# Whispering-gallery transmission: the assumption "far below the critical angle"

An X-ray beam that is led along a concave mirror by repeated reflections, and turned through a total angle $\varphi$, keeps the fraction

$$T_0=e^{-\tau_0},\qquad \tau_0=\frac{\varphi\,\beta}{\sqrt2\,\delta^{3/2}} \tag{1}$$

of its power. Neither the number of reflections $N$ nor the mirror radius $R$ appears. The comments below follow one assumption behind (1), that the grazing angle is far below the critical angle, and show how $N$ and $R$ return in the first correction.

### On the premises and symbols

The mirror is a smooth concave circular cylinder in vacuum. Its coating is homogeneous and is treated as infinitely thick. The beam travels in a plane perpendicular to the cylinder axis, with its electric field along that axis (s polarisation). Fields vary as $e^{-i\omega t}$, and $k=2\pi/\lambda$ is the vacuum wave number.

The positive constants $\delta,\beta\ll1$ are defined by the permittivity $\varepsilon=1-2\delta+2i\beta$, which corresponds to the refractive index $1-\delta+i\beta$ to first order. We abbreviate

$$\chi=1-\varepsilon=|\chi|e^{-i\gamma},\qquad \tan\gamma=\frac{\beta}{\delta},\qquad u=\chi^{-1/2},\qquad \theta_c=\sqrt{2\delta}.$$

Here $\theta_c$ is the sine of the critical angle of a lossless coating, and equals that angle to lowest order. Angles are in radians, and the grazing angle $\theta$ is measured from the surface. Roots and inverse sines take their principal values. The loss exponent of a transmission $T$ is $\tau=-\ln T$.

### On "many reflections"

A chord meets a circle at the same angle at both ends, so a ray keeps its grazing angle from one reflection to the next. Each reflection turns it by $2\theta$, which gives $\varphi=2N\theta$. In the ray picture each reflection is that of a plane wave at a plane surface, so $T=|r|^{2N}$ with the Fresnel amplitude

$$r=\frac{\sin\theta-i\sqrt{\chi-\sin^2\theta}}{\sin\theta+i\sqrt{\chi-\sin^2\theta}}.$$

Define a complex angle $w$ by $\sin w=u\sin\theta$. Then $\sin\theta=\sqrt\chi\,\sin w$ and $\sqrt{\chi-\sin^2\theta}=\sqrt\chi\,\cos w$, and the amplitude becomes

$$r=\frac{\sin w-i\cos w}{\sin w+i\cos w}=-e^{2iw}. \tag{2}$$

One reflection therefore has the loss exponent $4\,\mathrm{Im}\,w$. For $N=\varphi/2\theta$ reflections,

$$\tau=\frac{2\varphi}{\theta}\,\mathrm{Im}\,\arcsin(u\sin\theta). \tag{3}$$

No expansion in $\theta$ or in $\beta/\delta$ has been made up to this point.

### On where the assumption enters

It enters when $\arcsin(u\sin\theta)$ is replaced by $u\theta$. This step requires $|u|\theta\ll1$, that is $\theta\ll|\chi|^{1/2}$, which for weak absorption reads $\theta\ll\theta_c$. The loss per reflection is then proportional to $\theta$, while the number of reflections is proportional to $1/\theta$. The angle cancels and leaves

$$\tau_\infty=2\varphi\,\mathrm{Im}\,u=\frac{2\varphi\sin(\gamma/2)}{|\chi|^{1/2}},\qquad T_\infty=e^{-\tau_\infty}. \tag{4}$$

The independence of $N$ is thus a property of the limit $N\to\infty$ at fixed $\varphi$.

Passing from (4) to (1) takes a separate premise, $\beta\ll\delta$. The binomial series of $u=(2\delta)^{-1/2}(1-i\beta/\delta)^{-1/2}$ gives

$$\tau_\infty=\tau_0\left[1-\frac58\left(\frac{\beta}{\delta}\right)^2+\dots\right]. \tag{5}$$

To keep the two premises apart, we measure the effect of a finite angle against $\tau_\infty$.

### On the first correction

Carry the sine and the inverse sine to third order:

$$\arcsin(u\sin\theta)=u\theta+\frac{u^3-u}{6}\,\theta^3+O(\theta^5).$$

Since $u=|\chi|^{-1/2}e^{i\gamma/2}$, the imaginary parts of $u^3$ and $u$ are in the ratio

$$\frac{\mathrm{Im}\,u^3}{\mathrm{Im}\,u}=\frac{\sin(3\gamma/2)}{|\chi|\sin(\gamma/2)}=\frac{1+2\cos\gamma}{|\chi|}.$$

Substitution in (3) gives the corrected loss exponent,

$$\tau=\tau_\infty\left[1+C\theta^2+O(\theta^4)\right],\qquad C=C_0-\frac16,\qquad C_0=\frac{1+2\cos\gamma}{6|\chi|}. \tag{6}$$

There is no term linear in $\theta$, because (3) is an even function of the angle. The coefficient $C$ is positive, since $\cos\gamma>0$ and $|\chi|<1$. A small finite angle therefore lowers the transmission, by the factor $\exp(-\tau_\infty C\theta^2)$.

For $\beta\ll\delta\ll1$ the coefficient reduces to $C\simeq1/(2\theta_c^2)=1/(4\delta)$. With $\theta=\varphi/2N$,

$$\tau\simeq\tau_\infty\left(1+\frac{\theta^2}{2\theta_c^2}\right)=\tau_\infty\left(1+\frac{\varphi^2}{16\,\delta N^2}\right). \tag{7}$$

Doubling the number of reflections at a fixed total turn divides the correction by four.

### On why the loss grows with the angle

An energy balance identifies the source of the correction. Let the incident wave have unit amplitude, and let $E(z)$ be the field at depth $z$ in the coating. By Poynting's theorem the fraction absorbed in one reflection is

$$1-|r|^2=\frac{2\beta k}{\sin\theta}\int_0^\infty|E|^2\,dz.$$

To first order in $\beta$ we may insert the field of the lossless coating, provided that $\beta\ll\theta_c^2-\sin^2\theta$. By (2) its intensity at the surface is $|1+r|^2=4\sin^2\theta/\theta_c^2$. Below the surface the intensity falls as $e^{-z/d}$, with the penetration depth

$$d=\frac{1}{2k\sqrt{\theta_c^2-\sin^2\theta}}.$$

The absorbed fraction is then $8\beta kd\sin\theta/\theta_c^2$. Multiplying by $N$, and writing (1) as $\tau_0=2\varphi\beta/\theta_c^3$, we obtain

$$\frac{\tau}{\tau_0}=\frac{\sin\theta}{\theta}\,\frac{d}{d_0}=\frac{\sin\theta}{\theta}\left(1-\frac{\sin^2\theta}{\theta_c^2}\right)^{-1/2},\qquad d_0=\frac{1}{2k\theta_c}. \tag{8}$$

The assumption amounts to holding the penetration depth at $d_0$ and setting $\sin\theta/\theta$ to one. The growth of the depth supplies $C_0$ in (6), and the factor $\sin\theta/\theta$ supplies the $-1/6$.

Two consequences follow from (8). First, $\theta_c<1$ makes its right side larger than $\tan\theta/\theta$, which exceeds one, so to first order in $\beta$ the value $T_0$ is an upper bound on the transmission of a ray below the critical angle. Second, for $\theta_c\ll1$ the term that follows the correction in (7) is $3\theta^4/(8\theta_c^4)$. Its ratio to that correction is $3\theta^2/(4\theta_c^2)$.

### On "independent of the radius"

Equation (3) does not contain $R$. The radius enters through the relation between the angle and the place at which a ray is launched. A chord with grazing angle $\theta$ passes the axis at the distance $R\cos\theta$, so its greatest height above the mirror is $h=R(1-\cos\theta)\simeq R\theta^2/2$. Equation (6) becomes

$$\tau\simeq\tau_\infty\left(1+\frac{2Ch}{R}\right). \tag{9}$$

Let a collimated beam arrive parallel to the tangent at the entrance edge and fill the heights $0<h<H$ uniformly. We treat $N$ as a continuous variable, so that every ray is assigned the same turn $\varphi$. The mean of $2h/R$ is $H/R$. When both $CH/R$ and $\tau_\infty CH/R$ are small, the mean transmission is

$$\langle T\rangle\simeq T_\infty\left(1-\tau_\infty\frac{CH}{R}\right). \tag{10}$$

For a beam of fixed height, the deficit falls as $1/R$.

### On how small the angle can be

A ray can be launched as close to the surface as we please, but a wave has a lowest mode. In polar coordinates $\rho,\alpha$ about the axis, write the field as $\psi(\rho)e^{i\nu\alpha}$ and put $\nu=kR\cos\theta$, with $\theta$ now complex. Put also $\rho=Re^{-x/R}$, so that to first order $x$ is the height above the surface. The Helmholtz equation becomes

$$\frac{d^2\psi}{dx^2}+k^2\left(\varepsilon e^{-2x/R}-\cos^2\theta\right)\psi=0,$$

with $\varepsilon$ replaced by 1 for $x>0$. Keep the terms of first order in $x/R$, $\theta^2$ and $\chi$, drop their products, and introduce

$$\ell=\left(\frac{R}{2k^2}\right)^{1/3},\qquad \xi=\frac{x}{\ell},\qquad \Lambda=(k\ell\theta)^2,\qquad \eta=\frac{u}{k\ell}.$$

The equation is then $\psi''=(\xi-\Lambda)\psi$ in the vacuum and $\psi''=(\xi-\Lambda+\eta^{-2})\psi$ in the coating. The power falls along the mirror as $e^{-2\alpha\,\mathrm{Im}\,\nu}$. With $\nu\simeq kR(1-\theta^2/2)$ and $kR=2(k\ell)^3$, the loss exponent is

$$\tau=-2\varphi\,k\ell\,\mathrm{Im}\,\Lambda. \tag{11}$$

The vacuum solution that decays away from the mirror is the Airy function $\mathrm{Ai}(\xi-\Lambda)$. For $\eta\to0$ the field vanishes at the surface, so $\Lambda=a_m$, where $-a_m$ is the $m$-th zero of Ai and $a_1$ = 2.338. The modes have the grazing angles

$$\theta_m=\sqrt{a_m}\left(\frac{2}{kR}\right)^{1/3}, \tag{12}$$

which correspond to the chord heights $a_m\ell$.

For finite $\eta$, put $\Lambda=a_m-\Delta$ and match $\psi/\psi'$ at the surface. On the vacuum side, the ratio $y=\mathrm{Ai}/\mathrm{Ai}'$ at argument $t$ obeys $y'=1-ty^2$ and vanishes at $t=-a_m$. Hence $y=\Delta+a_m\Delta^3/3+O(\Delta^4)$ at the surface.

On the coating side, $p=\psi'/\psi$ obeys $p^2+p'=\xi-\Lambda+\eta^{-2}$. For the solution that decays into the coating, $p$ is to leading order the square root of the right side. Then $p'$ is of order $\eta$ and changes $p$ at order $\eta^2$, so that $1/p=\eta+\Lambda\eta^3/2+O(\eta^4)$ at the surface. Equating $y$ and $1/p$ gives

$$\Delta=\eta+\left(\frac12-\frac13\right)a_m\eta^3+O(\eta^4)=\eta+\frac{a_m}{6}\eta^3+O(\eta^4).$$

The expansion requires $a_m|\eta|^2\ll1$, which is the original assumption in the form $\theta_m\ll|\chi|^{1/2}$. Equation (11) now yields

$$\tau_m\simeq2\varphi\,\mathrm{Im}\left(u+\frac{u^3\theta_m^2}{6}\right)=\tau_\infty\left(1+C_0\theta_m^2\right). \tag{13}$$

This is the ray result (6) at $\theta=\theta_m$, apart from the $-1/6$, which is smaller than $C_0$ by a factor of order $|\chi|$. At a given radius the lowest mode has the smallest correction, and by (12) that correction falls as $R^{-2/3}$.

### On the size of the correction at 250 eV

Take photons of 250 eV, with wavelength 4.96 nm, and a turn of 90°. The carbon coating is represented by a model with the assumed constants $\delta$ = 0.005 and $\beta$ = 0.0002, and all the following numbers belong to that model.

The model has $\theta_c$ = 0.100 rad and $d_0$ = 3.95 nm. Equation (1) gives $\tau_0$ = 0.6283 and $T_0$ = 0.5335. Equation (4) gives $\tau_\infty$ = 0.6277 and $T_\infty$ = 0.5338. The table compares the first correction (6) with the unexpanded ray formula (3).

| $N$ | $\theta/\theta_c$ | $C\theta^2$ (%) | $\tau/\tau_\infty-1$ from (3) (%) | $T$ from (6) | $T$ from (3) |
|---|---|---|---|---|---|
| 10 | 0.785 | 30.7 | 60.9 | 0.440 | 0.364 |
| 20 | 0.393 | 7.67 | 8.69 | 0.509 | 0.505 |
| 40 | 0.196 | 1.92 | 1.98 | 0.527 | 0.527 |
| 80 | 0.0982 | 0.480 | 0.483 | 0.532 | 0.532 |

With 20 reflections the penetration depth has grown to 4.29 nm, and the transmission lies 5.3% below $T_\infty$. The first correction supplies 97% of the excess loss at $N$ = 40, and 50% of it at $N$ = 10.

The absorption term in (5) lowers the loss exponent by 0.10%, so the two corrections to (1) have opposite signs. They are equal in size near $N$ = 175, and for fewer reflections the angle correction is the larger.

The transmission levels off at $T_\infty$ for many reflections, but collapses as $N$ falls towards 7.8, where the grazing angle reaches the critical angle. The curves show $T$ from the ray formula (3) and from the first correction (6), for a fixed turn of 90° with $\delta$ = 0.005 and $\beta$ = 0.0002. The first correction follows (3) closely down to about $N$ = 20, and for fewer reflections it increasingly underestimates the loss.

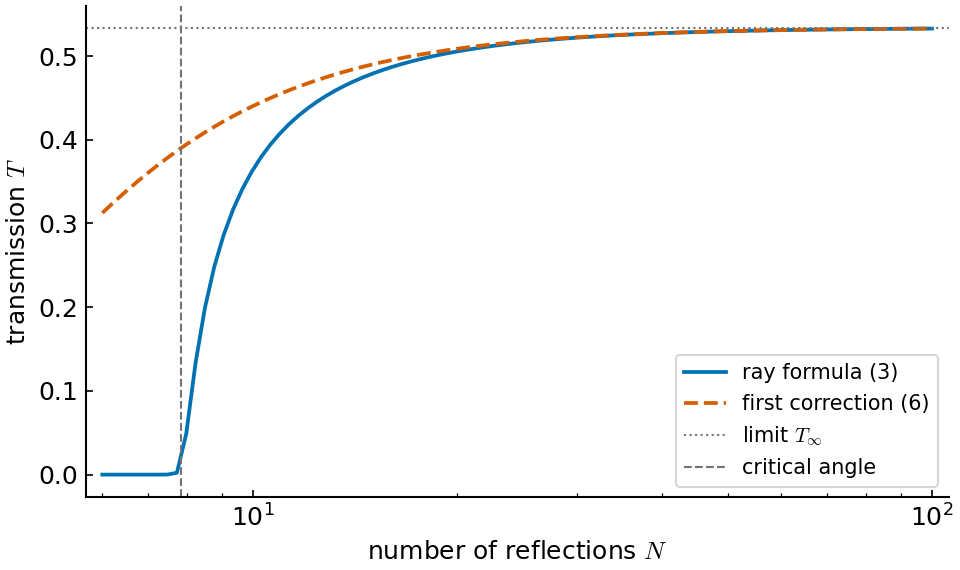

For the lowest mode, (12) and (13) give:

| $R$ (mm) | $a_1\ell$ (nm) | $\theta_1/\theta_c$ | $C_0\theta_1^2$ (%) |
|---|---|---|---|
| 1 | 158 | 0.178 | 1.58 |
| 10 | 341 | 0.0826 | 0.341 |
| 100 | 736 | 0.0384 | 0.0735 |

To first order in $\beta$, (11) reads $\tau_m/\tau_0=d\Delta/d\eta$, taken at the real value $\eta=1/(k\ell\theta_c)$. Solving the matching condition numerically, with the Airy function Bi as the solution in the coating, gives an excess of 1.62% for the lowest mode at $R$ = 1 mm, against 1.58% from (13).

A beam of height 0.05 mm on the mirror of radius 100 mm is 68 times as high as the lowest mode. By (10) its transmission lies 1.56% below $T_\infty$, and averaging $e^{-\tau}$ from (3) over the beam gives 1.63%.

According to the first correction, the loss exponent of the model stays within 1% of $\tau_\infty$ for rays with at least 56 reflections. By (9) the same bound holds for chord heights with $h/R$ below 1.0 × 10⁻⁴, and by (13) the lowest mode meets it for radii above 2.0 mm.